# Twisted rings and circulant matrices: limits and scaling

## 1. Diagonalizing a circulant

An $N\times N$ matrix is **circulant** if each row is the row above shifted cyclically one place to the right: $C_{nn'}=c_{n'-n}$. Indices run from $0$ to $N-1$ and are read modulo $N$, so the numbers $c_m$ form the first row.

> **Predict.** Let $C$ act on the wave $v_j(n)=e^{2\pi i jn/N}/\sqrt N$. How does the result depend on $n$?

Put $m=n'-n$. Since $v_j$ has period $N$ and $v_j(n+m)=e^{2\pi i jm/N}v_j(n)$, the wave is reproduced:

$$(Cv_j)(n)=\sum_m c_m v_j(n+m)=\lambda_j v_j(n),\qquad \lambda_j=\sum_{m=0}^{N-1}c_m e^{2\pi i jm/N}.\tag{1}$$

For integer $m$ the geometric series gives

$$\sum_{n=0}^{N-1}e^{2\pi i mn/N}=\begin{cases}N,&N\text{ divides }m,\\0,&\text{otherwise.}\end{cases}\tag{2}$$

The $N$ waves are therefore orthonormal. The matrix $F$ with columns $v_j$ is unitary, and $F^\dagger CF$ is diagonal for any choice of the $c_m$. Multiplication by $F^\dagger$ is the discrete Fourier transform.

## 2. A twisted annulene

Model an annulene as $N$ carbon atoms on a planar regular polygon of side $a$ and area $A=Na^2/[4\tan(\pi/N)]$, each with one p orbital and one π electron. The results below rest on these premises.

- The orbitals are orthonormal, have the same energy $\alpha$ and couple between nearest neighbours. The electrons are independent, the frame is rigid, and $N$ is a multiple of 4.
- The orbital axis turns by $\pi\tau/N$ about each bond. The integer $\tau$, with $0\le\tau<N/2$, counts half-twists, and $\tau=1$ is the Möbius ring.
- The resonance integral of a bond is $\beta\cos(\pi\tau/N)$ with $\beta<0$. Its magnitude is $t=|\beta|\cos(\pi\tau/N)$.
- A uniform field $B$ normal to the polygon gives a flux $\Phi=BA$, and $n$ increases anticlockwise about the field. For electron charge $-q_e$, the element $H_{n,n+1}$ carries the Peierls factor $e^{2\pi i f/N}$, where $f=\Phi/\Phi_0$ and $\Phi_0=h/q_e$. The spin energy in the field is omitted.

The numerical examples take $N$ = 16 and $\tau=1$, with an assumed $\beta$ = −2.5 eV and an assumed $a$ = 0.14 nm. All resulting numbers belong to this model.

After one circuit the orbital has turned by $\pi\tau$, so the closing element $H_{N-1,0}$ has an extra factor $(-1)^\tau$. For odd $\tau$ the matrix is not circulant.

> **Predict.** Can a change of orbital phases share that sign equally among the bonds?

Write the amplitudes as $\psi_n=e^{i\pi\tau n/N}u_n$. Each ordinary bond gains the factor $e^{i\pi\tau/N}$. The closing bond has $(-1)^\tau e^{-i\pi\tau(N-1)/N}$, which is the same factor. The matrix acting on $u_n$ is thus circulant, with $c_0=\alpha$, $c_1=-te^{2\pi i\nu/N}$ and $c_{N-1}=c_1^*$, where $\nu=f+\tau/2$. Equation (1) gives

$$E_j=\alpha-2t\cos k_j,\qquad k_j=\frac{2\pi(j+\nu)}{N}.\tag{3}$$

Without twist or flux, $E_j=\alpha+2\beta\cos(2\pi j/N)$. Flux shifts $j$ by $\Phi/\Phi_0$. A half-twist shifts $j$ by $1/2$ and also weakens the coupling.

## 3. Dimensions and two working formulas

Measure each level from $\alpha$, writing $\varepsilon_j=E_j-\alpha$. At temperature $T$ the remaining energies are $|\beta|$ and $k_BT$, while $a$ and $B$ enter through $f$. Any energy of the ring is therefore $|\beta|$ times a function of the four pure numbers

$$N,\qquad \tau,\qquad f,\qquad k_BT/|\beta|.$$

A current is $|\beta|/\Phi_0$ times another such function. Since $N$ is dimensionless, its powers must come from the spectrum.

Start at $T=0$. Raising $\nu$ by one relabels the levels, so take $0\le\nu\le1$ and define $\eta=\nu-1/2$. The doubly occupied orbitals are $j=-N/4,\dots,N/4-1$. The highest of them lies at $-2t\sin[\pi(1-2|\eta|)/N]$. The shift $j\to j+N/2$ reverses the sign of $\varepsilon_j$, so the gap is

$$\Delta=4t\sin\frac{\pi(1-2|\eta|)}{N}.\tag{4}$$

The occupied $k_j$ are $N/2$ equally spaced points centred on $2\pi\eta/N$. Summing their cosines as a geometric series gives the total energy measured from $N\alpha$:

$$U=-\frac{4t\cos(2\pi\eta/N)}{\sin(\pi/N)}.\tag{5}$$

## 4. Small and large twist

At zero flux, even $\tau$ gives $|\eta|=1/2$ and no gap. Odd $\tau$ gives $\eta=0$ and a closed shell.

> **Predict.** One half-twist opens a gap but weakens every bond. Does the total energy rise or fall?

It does neither. In (5) the untwisted ring has a factor $\cos(\pi/N)$ from $\eta$, and the Möbius ring has the same factor from $t$. Both have $U=-4|\beta|\cot(\pi/N)$.

For general $\tau$, subtract this value from (5) and expand for $\pi\tau/N\ll1$:

$$U_\tau-U_{\tau=0}=\begin{cases}4|\beta|\,\dfrac{\cos(\pi/N)-\cos(\pi\tau/N)}{\sin(\pi/N)}\approx\dfrac{2\pi|\beta|}{N}(\tau^2-1),&\tau\text{ odd},\\[2ex]4|\beta|\cot\dfrac{\pi}{N}\left(1-\cos\dfrac{\pi\tau}{N}\right)\approx\dfrac{2\pi|\beta|}{N}\tau^2,&\tau\text{ even}.\end{cases}\tag{6}$$

Weakening the bonds costs $2\pi|\beta|\tau^2/N$, and closing the shell returns $2\pi|\beta|/N$. The two balance at $\tau=1$. Three half-twists on the example ring cost 7.65 eV, against 7.85 eV from the leading term.

At the other end, put $\tau=N/2-d$ with $\pi d/N\ll1$. Then

$$t=|\beta|\sin\frac{\pi d}{N}\approx\frac{\pi d|\beta|}{N}\left(1-\frac{\pi^2d^2}{6N^2}\right),$$

and the levels collapse towards $\alpha$ as neighbouring orbitals become perpendicular. Between the two regimes, $t$ reaches $|\beta|/2$ at $\tau=N/3$. From here on, $\tau=1$.

## 5. Small and large rings

> **Predict.** At zero flux, how do the Möbius gap and the energy per atom scale with $N$?

Insert $t=|\beta|\cos(\pi/N)$ and $\eta=0$ into (4) and (5), and expand in $\pi/N$:

$$\begin{aligned}\Delta_M&=2|\beta|\sin\frac{2\pi}{N}=\frac{4\pi|\beta|}{N}\left(1-\frac{2\pi^2}{3N^2}+\dots\right),\\ \frac{U_M}{N}&=-\frac{4|\beta|}{N}\cot\frac{\pi}{N}=-\frac{4|\beta|}{\pi}\left(1-\frac{\pi^2}{3N^2}+\dots\right).\end{aligned}\tag{7}$$

The gap closes as $1/N$, while the energy per atom approaches a constant as $1/N^2$. The smallest allowed ring, $N=4$, has $\Delta_M=2|\beta|$ and $U_M/N=-|\beta|$.

The first relative correction to the gap equals a chosen tolerance $\rho$ at $N=\pi\sqrt{2/(3\rho)}$. For $\rho$ = 0.01 this crossover lies at $N$ = 25.7. The example ring has $\Delta_M$ = 1.91 eV, compared with 1.96 eV from the leading term, and $U_M/N$ = −3.14 eV.

## 6. Weak and strong flux

For $|f|\le1/2$ the Möbius ring has $\eta=f$.

> **Predict.** Which changes at first order in the flux, the gap or the total energy?

The gap does. Expanding (4) gives $\Delta\approx\Delta_M-(8\pi t/N)\cos(\pi/N)\,|f|$. The two highest occupied orbitals move in opposite directions, so their first-order shifts cancel in $U$, and (5) is even in $f$.

Define the anticlockwise current $I=-\partial U/\partial\Phi$ and the flux stiffness $S_0=\partial^2U/\partial f^2$ at $f=0$. Equation (5) gives $S_0=16\pi^2t/[N^2\sin(\pi/N)]$ and, for $|f|<1/2$,

$$I=-\frac{S_0}{\Phi_0}\,\frac{N}{2\pi}\sin\frac{2\pi f}{N}=-\frac{S_0f}{\Phi_0}\left(1-\frac{2\pi^2f^2}{3N^2}+\dots\right).\tag{8}$$

The magnetic moment $IA$ opposes the field, so the ring is diamagnetic. For large $N$, $S_0\to16\pi|\beta|/N$ and $A\to N^2a^2/4\pi$, which gives

$$IA\approx-\frac{|\beta|N^3a^4B}{\pi\Phi_0^2}.$$

> **Predict.** Does the linear response end because the cubic term in (8) takes over?

No. Since $1-\sin z/z\le z^2/6$, the relative departure from linearity is at most $\pi^2/(6N^2)$ on the whole interval. Linearity ends at $f=1/2$, where the gap (4) closes and an occupied level crosses an empty one. The current jumps from $-I_{\max}$ to $+I_{\max}$, with $I_{\max}=8\pi t/(N\Phi_0)$. At larger flux the pattern repeats with period one in $f$, forming a sawtooth. The crossover field is

$$B_*=\frac{\Phi_0}{2A}\approx\frac{2\pi\Phi_0}{N^2a^2}.$$

The example ring has $A$ = 0.394 nm², $S_0$ = 7.75 eV and $B_*$ = 5250 T. A field of 10 T gives $f$ = 9.53 × 10⁻⁴, a current of −2.86 × 10⁻⁷ A and a moment of −0.0122 Bohr magnetons.

## 7. Low and high temperature

Let the ring exchange electrons with a reservoir at chemical potential $\alpha$. The symmetry of the levels keeps the mean electron number at $N$. Using $\sum_j\varepsilon_j=0$, the grand potential is

$$\Omega=-2k_BT\sum_j\ln\left(1+e^{-\varepsilon_j/k_BT}\right)=-2k_BT\sum_j\ln\left(2\cosh\frac{t\cos k_j}{k_BT}\right).$$

It tends to $U$ as $T\to0$. Define $S(T)=\partial^2\Omega/\partial f^2$ at $f=0$.

> **Predict.** The summand is a periodic function of $k$. Which of its Fourier harmonics survive the sum over $j$?

Expand the $2\pi$-periodic delta function in its Fourier series and apply (2). As distributions,

$$\sum_j\delta(k-k_j)=\frac{N}{2\pi}\sum_{p=-\infty}^{\infty}e^{ip(Nk-2\pi\nu)}.$$

The sum over levels thus turns $\cos(pNk)$ into $N\cos(2\pi p\nu)$ and removes the other harmonics.

To find the harmonics, use the product $\cosh z=\prod_{l\ge0}[1+4z^2/((2l+1)^2\pi^2)]$ and define

$$\sinh\kappa_l=\frac{(2l+1)\pi k_BT}{2t}.$$

Each factor becomes $1+\cos^2k/\sinh^2\kappa_l$, which is proportional to $|1+e^{-2\kappa_l+2ik}|^2$. Its logarithm is a constant plus $2\sum_{r\ge1}(-1)^{r+1}e^{-2r\kappa_l}\cos(2rk)/r$. The surviving terms have $r=pN/2$, which is even, so

$$\Omega=\bar\Omega+8k_BT\sum_{l\ge0}\sum_{p\ge1}\frac{e^{-pN\kappa_l}}{p}\cos(2\pi p\nu),\tag{9}$$

where $\bar\Omega$ is independent of flux. Differentiate twice at $\nu=1/2$ and use $\sum_{p\ge1}(-1)^{p+1}p\,w^p=w/(1+w)^2$ with $w=e^{-N\kappa_l}$:

$$S(T)=8\pi^2k_BT\sum_{l\ge0}\frac{1}{\cosh^2(N\kappa_l/2)}.\tag{10}$$

> **Predict.** How many crossover temperatures does (10) contain?

There are two: one where $N\kappa_0$ is of order one and one where $\kappa_0$ is. Put

$$k_BT_*=\frac{2t}{\pi N},\qquad x=\frac{T}{T_*},$$

so that $\sinh\kappa_0=x/N$. The crossovers lie near $T_*$ and $NT_*$. By (7), $k_BT_*\to\Delta_M/(2\pi^2)$ for large $N$.

**Cold ring, $k_BT\ll\Delta_M$.** Rewrite the level sum as $\Omega=U-2k_BT\sum_j\ln(1+e^{-|\varepsilon_j|/k_BT})$. The four levels nearest $\alpha$ have $|\varepsilon|=\varepsilon_\pm=2t\sin[\pi(1\pm2f)/N]$, each value occurring twice. They contribute $-4k_BT\sum_\pm e^{-\varepsilon_\pm/k_BT}$ at leading order. Two derivatives give

$$\frac{S}{S_0}\approx1-\left(\frac{2\Delta_M}{k_BT}\cos^2\frac{\pi}{N}+4\sin^2\frac{\pi}{N}\right)e^{-\Delta_M/2k_BT}.\tag{11}$$

The leading correction is activated, with half the gap as its activation energy.

**Warm ring, $1\ll x\ll N$.** Here the first exponents are $N\kappa_l\approx(2l+1)x$, so the term $l=0$ dominates (10). Expanding $N\kappa_0=N\operatorname{arsinh}(x/N)$ and the hyperbolic cosine gives

$$\ln\frac{S}{32\pi^2k_BT}\approx-x+\frac{x^3}{6N^2}-2e^{-x}.\tag{12}$$

The stiffness decays exponentially, with one correction from each end of the interval.

Where does the cold form give way to the warm one? The plot compares both with the full sum (10) for the Möbius ring with $N$ = 16 at zero flux. The cold form (11) follows the plateau and the first drop, to about $2T_*$, while the warm form (12) is already close to the sum where the stiffness has halved, at $T/T_*$ = 3.16, and follows the tail, where (11) turns negative and fails.

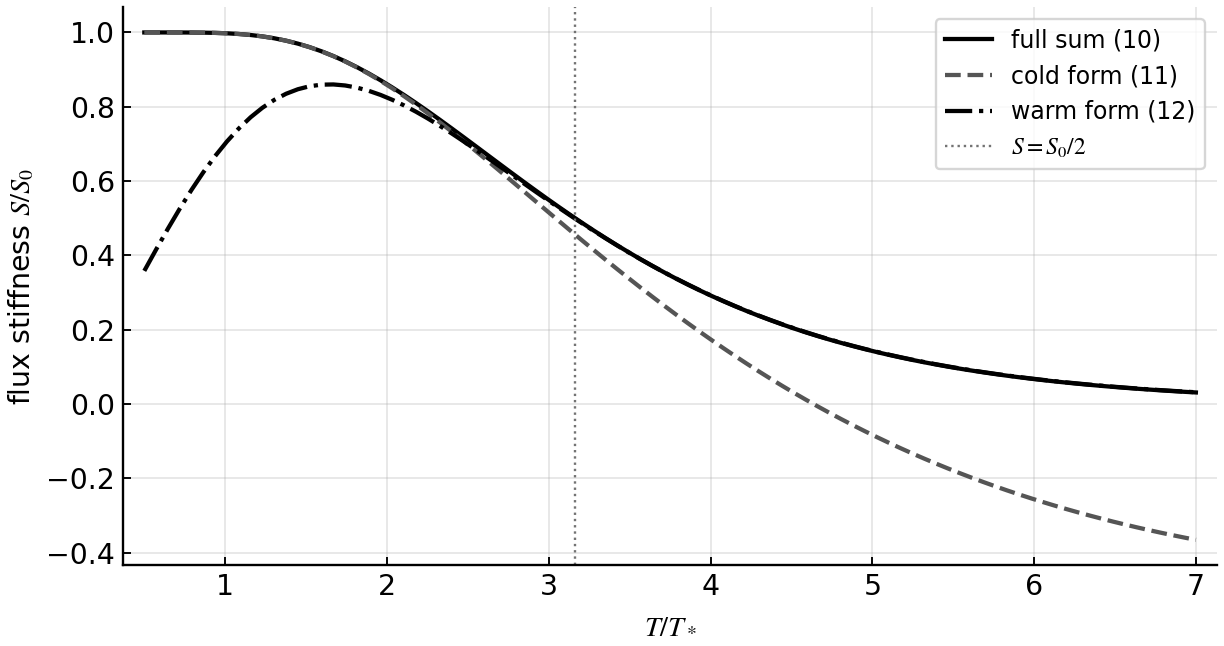

> **Predict.** Does the exponential decay continue beyond $NT_*$?

**Hot ring, $x\gg N$.** It does not, because $\kappa_l$ now grows logarithmically with $T$. With $y=t/(\pi k_BT)$,

$$e^{-\kappa_l}\approx\frac{y}{2l+1}\left(1-\frac{y^2}{(2l+1)^2}\right).$$

Define $L_N=\sum_{l\ge0}(2l+1)^{-N}=(1-2^{-N})\zeta(N)$, where $\zeta$ is the Riemann zeta function. When also $Ny^2\ll1$, the $N$th power of $e^{-\kappa_l}$ can be expanded, and (10) becomes

$$S\approx32\pi^2k_BT\,y^N\left(L_N-Ny^2L_{N+2}\right).\tag{13}$$

The leading term is the power law $S\propto T^{1-N}$.

For the example ring the three forms compare with the full sum as follows.

| Regime | $T/T_*$ | $S/S_0$ from (10) | Limiting form |
|---|---|---|---|
| Cold, (11) | 1 | 0.99791 | 0.99791 |
| Warm, (12) | 6 | 0.0671 | 0.0677 |
| Hot, (13) | 160 | 9.324 × 10⁻¹⁹ | 9.315 × 10⁻¹⁹ |

The model's crossovers are $T_*$ = 1130 K and $NT_*$ = 1.81 × 10⁴ K. Solving (10) for $S=S_0/2$ gives $T/T_*$ = 3.16. At 300 K, (11) gives a fractional loss of stiffness of 1.21 × 10⁻¹⁴.

## 8. Which crossover comes first?

> **Predict.** Enlarge the Möbius ring at fixed bond length, field and temperature. Does it first reach $T_*$ or $B_*$?

For large $N$, $T_*$ falls as $1/N$ and $B_*$ as $1/N^2$. Setting $T=T_*$ and $B=B_*$ gives the two sizes

$$N_T=\frac{2|\beta|}{\pi k_BT},\qquad N_B=\sqrt{\frac{2\pi\Phi_0}{Ba^2}}.$$

At 300 K and 10 T these are $N_T$ = 61.6 and $N_B$ = 364, so the growing ring meets the thermal crossover first. The example ring, with $N$ = 16, lies below both sizes: it is a closed-shell diamagnet whose current follows (8).